## Appendix: Hole filling and the sign of the minority-carrier DLTS signal

### Conventions and result

Consider a p⁺-n junction whose n side is GaAs grown from the liquid phase and contains one hole trap, the level labelled HL2 (B), at uniform density $N_T$. The junction plane is $x=0$ and the n side occupies $x>0$. Each trap holds either an electron or a hole, and $h$ is the fraction that holds a hole. Hole capture raises the charge of a trap by $+q$, whether the level is a donor ($0\to+$) or an acceptor ($-\to0$). The symbol $N_D$ denotes the net density of positive fixed charge, in units of $q$, when every trap holds an electron. The two kinds of level are thereby treated alike.

The diode rests under reverse bias. An injection pulse of length $t_p$ brings hole density $p$ and electron density $n$ to the traps. At $t=0$ the reverse bias returns, and the trapped holes are emitted at the rate $e_p$ per hole. The capture coefficients are $c_p$ for holes and $c_n$ for electrons. With $\Delta C=C(t)-C(\infty)$ and $C=C(\infty)$, the result for a long pulse, $(c_pp+c_nn)t_p\gg1$, and for $N_T\ll N_D$ is

$$\frac{\Delta C}{C}=+\frac{N_T}{2N_D}\,f_p\,e^{-e_pt},\qquad f_p=\frac{c_pp}{c_pp+c_nn}.$$

### First derivation: rate equation and Poisson's equation

**Filling.** Before the pulse all traps hold electrons, so $h=0$. During the pulse, electron-filled traps capture holes and hole-filled traps capture electrons:

$$\frac{dh}{dt'}=c_pp\,(1-h)-c_nn\,h,$$

where $t'$ runs from the start of the pulse. With $k=c_pp+c_nn$, multiplication by $e^{kt'}$ gives

$$\frac{d}{dt'}\left(h\,e^{kt'}\right)=c_pp\,e^{kt'}.$$

Integration from $0$ to $t_p$ yields

$$h(t_p)=\frac{c_pp}{c_pp+c_nn}\left(1-e^{-kt_p}\right).$$

The filling rate is therefore the sum $k$ of both capture rates, and a long pulse leaves $h=f_p$.

**Emission.** After the pulse the depleted layer contains no free carriers, and $dh/dt=-e_ph$. Hence $h(t)=f_pe^{-e_pt}$.

**Capacitance.** The space-charge density in $0<x<W$ is $\rho=q(N_D+N_Th)$. Let $V$ be the total potential drop across the layer, built-in part included, and let $\epsilon$ be the permittivity. The field $E$ vanishes at $x=W$, so integration by parts with $dE/dx=\rho/\epsilon$ gives

$$V=-\int_0^W E\,dx=\frac1\epsilon\int_0^W x\rho\,dx=\frac{q(N_D+N_Th)W^2}{2\epsilon}.$$

A small rapid change of voltage moves the edge by $dW$ while the traps stay frozen. Per unit area it uncovers the charge $dQ=\rho(W)\,dW$ and changes the drop by $dV=W\rho(W)\,dW/\epsilon$. The capacitance of area $A$ is therefore $C=A\,dQ/dV=\epsilon A/W$. At fixed $V$,

$$\frac{C(t)}{C(\infty)}=\sqrt{1+\frac{N_Th(t)}{N_D}}.$$

Expansion to first order in $N_T/N_D$ gives $\Delta C/C=N_Th(t)/(2N_D)$, and insertion of $h(t)$ gives the stated result.

### Second derivation: last capture event and image charge

**Filling.** Follow one trap, and let two independent Poisson streams of events reach it: hole events at the rate $a=c_pp$ and electron events at the rate $b=c_nn$. A hole event leaves the trap with a hole, whatever it held before; an electron event leaves it with an electron. An event that finds its own carrier type already there changes nothing, so the transitions between the two states occur at the rates $a$ and $b$.

The state at the end of the pulse is fixed by the last event. The probability that this event was a hole event and occurred between $s$ and $s+ds$ before the end is $e^{-(a+b)s}\,a\,ds$: no event of either type during $s$, preceded by a hole event in $ds$. If no event occurred at all, the trap still holds its initial electron. The probability of finding a hole is thus

$$\int_0^{t_p}a\,e^{-(a+b)s}\,ds=\frac{a}{a+b}\left(1-e^{-(a+b)t_p}\right).$$

For a long pulse this is $f_p$, the share of hole events among all events.

**Emission.** Divide the time $t$ after the pulse into $m$ equal steps. A trapped hole survives each step with probability $1-e_pt/m$ to first order in the step, and survives them all with probability

$$\lim_{m\to\infty}\left(1-\frac{e_pt}{m}\right)^m=e^{-e_pt}.$$

For a large number of independent traps the hole-filled fraction is $h=f_pe^{-e_pt}$.

**Capacitance.** Take the depleted layer with all traps electron-filled and width $W$. Its boundaries act as two conducting plates held at fixed voltage. Add a sheet of trapped holes with charge $\sigma$ per area at depth $x$. The added fields $E_L$ to its left and $E_R$ to its right obey

$$E_Lx+E_R(W-x)=0,\qquad E_R-E_L=\frac{\sigma}{\epsilon},$$

and therefore $E_R=\sigma x/(\epsilon W)$. The image charge on the plate at $W$ is $-\epsilon E_R=-\sigma x/W$.

This plate is the edge of the neutral n region. Its negative charge consists of electrons that advance toward the junction and neutralise a thin strip of fixed charge, so that $qN_D\,\delta W=-\sigma x/W$. Summing over sheets with $d\sigma=qN_Th\,dx$ gives

$$N_D\,\delta W=-N_Th\int_0^W\frac{x}{W}\,dx=-\frac{N_ThW}{2}.$$

The test signal moves charge at the two plates, whose capacitance is $\epsilon A/W$. To first order,

$$\frac{\Delta C}{C}=-\frac{\delta W}{W}=+\frac{N_T}{2N_D}h(t)=+\frac{N_T}{2N_D}f_pe^{-e_pt}.$$

The factor $1/2$ is the mean of $x/W$ over the layer. The plus sign arises because trapped holes draw the electron edge inward.

### What each route assumes

Both routes assume:

- constant and uniform $p$ and $n$ during the pulse, and emission much slower than capture;
- removal of the free carriers at $t=0$ without a change of $h$;
- no electron emission from the trap to the conduction band;
- an abrupt depletion edge, a potential drop confined to the n side, and fixed total voltage;
- a test signal too fast for the traps to follow, and $N_T\ll N_D$.

The first route treats $h$ as a continuous variable and takes it as uniform up to the moving edge $W(t)$. It makes the small-density expansion at the end. The second route assumes independent traps with memoryless capture and emission, and numbers large enough to replace the fraction by a probability. It takes $h$ as uniform over the unperturbed width and uses linear superposition from the start.

### Injection dependence and a model diode

Neutrality during injection gives $n=N_D+p$ when the trapped charge is neglected. Then

$$f_p=f_s\,\frac{p}{p+p_h},\qquad f_s=\frac{c_p}{c_p+c_n},\qquad p_h=\frac{c_nN_D}{c_p+c_n}.$$

The filling rises with $p$ and saturates at $f_s$ for $p\gg p_h$. Taking the reciprocal of the initial amplitude gives

$$\left(\frac{\Delta C}{C}\right)_{t=0}^{-1}=\frac{2N_D}{N_Tf_s}\left(1+\frac{p_h}{p}\right).$$

This is a straight line in $1/p$. Its slope divided by its intercept is $p_h$, which yields $f_s=1-p_h/N_D$; the intercept then yields $N_T$. A single amplitude gives the product $f_pN_T$, which is a lower bound on $N_T$.

For a model diode at 300 K, let $N_D$ = 10¹⁶ cm⁻³ and $V$ = 6 V. The static dielectric constant of GaAs is 12.87 (compiled value, Rakita 2019). The trap parameters are assumed: $N_T$ = 2 × 10¹⁴ cm⁻³, $c_p$ = 10⁻⁸ cm³ s⁻¹, $c_n$ = 2 × 10⁻⁹ cm³ s⁻¹ and $e_p$ = 50 s⁻¹. They give $f_s$ = 0.833 and $p_h$ = 1.67 × 10¹⁵ cm⁻³. For a pulse of 1000 ns the long-pulse form yields:

| $p$ (cm⁻³) | $f_p$ | $\Delta C/C$ at $t=0$ |
|---|---|---|
| 10¹⁵ | 0.312 | 0.00313 |
| 5 × 10¹⁵ | 0.625 | 0.00625 |
| 10¹⁷ | 0.820 | 0.00820 |

In the middle row the filling time constant $1/k$ is 12.5 ns. The depletion width at rest is 924 nm, and the trapped holes initially shorten it by 5.77 nm. The unexpanded square root gives $\Delta C/C$ = 0.00623, against 0.00625 from the linear form.

The plot below shows the long-pulse filling $f_p$ against the injected hole density $p$, with $N_D$ = 10¹⁶ cm⁻³, $c_p$ = 10⁻⁸ cm³ s⁻¹ and $c_n$ = 2 × 10⁻⁹ cm³ s⁻¹ held fixed. The filling reaches half its limit at $p=p_h$ and levels off at $f_s$ = 0.833, so even strong injection leaves part of the traps without a hole.

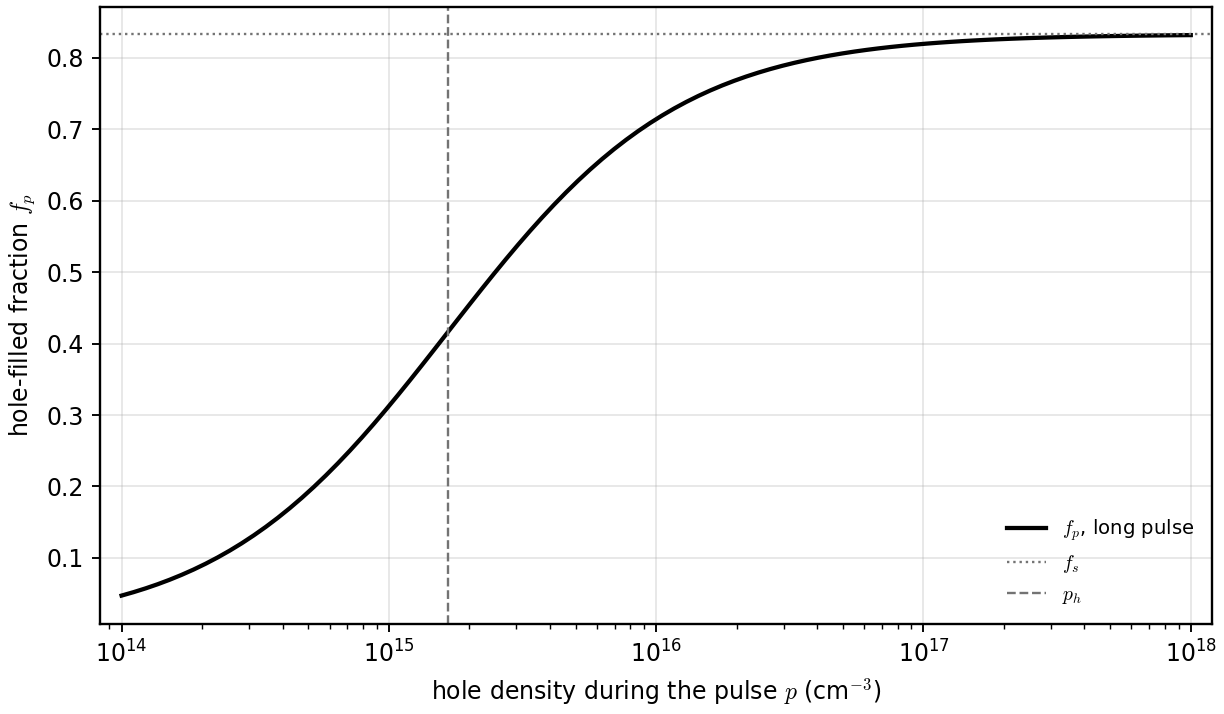

With the DLTS signal defined as $S=C(t_1)-C(t_2)$ and $t_1<t_2$, the decay makes $S$ positive for this hole trap. For $t_1$ = 10 ms and $t_2$ = 40 ms, the middle row gives $S/C$ = 0.00294. A pulse that supplies electrons alone has $p=0$, hence $f_p=0$ and no signal from the trap.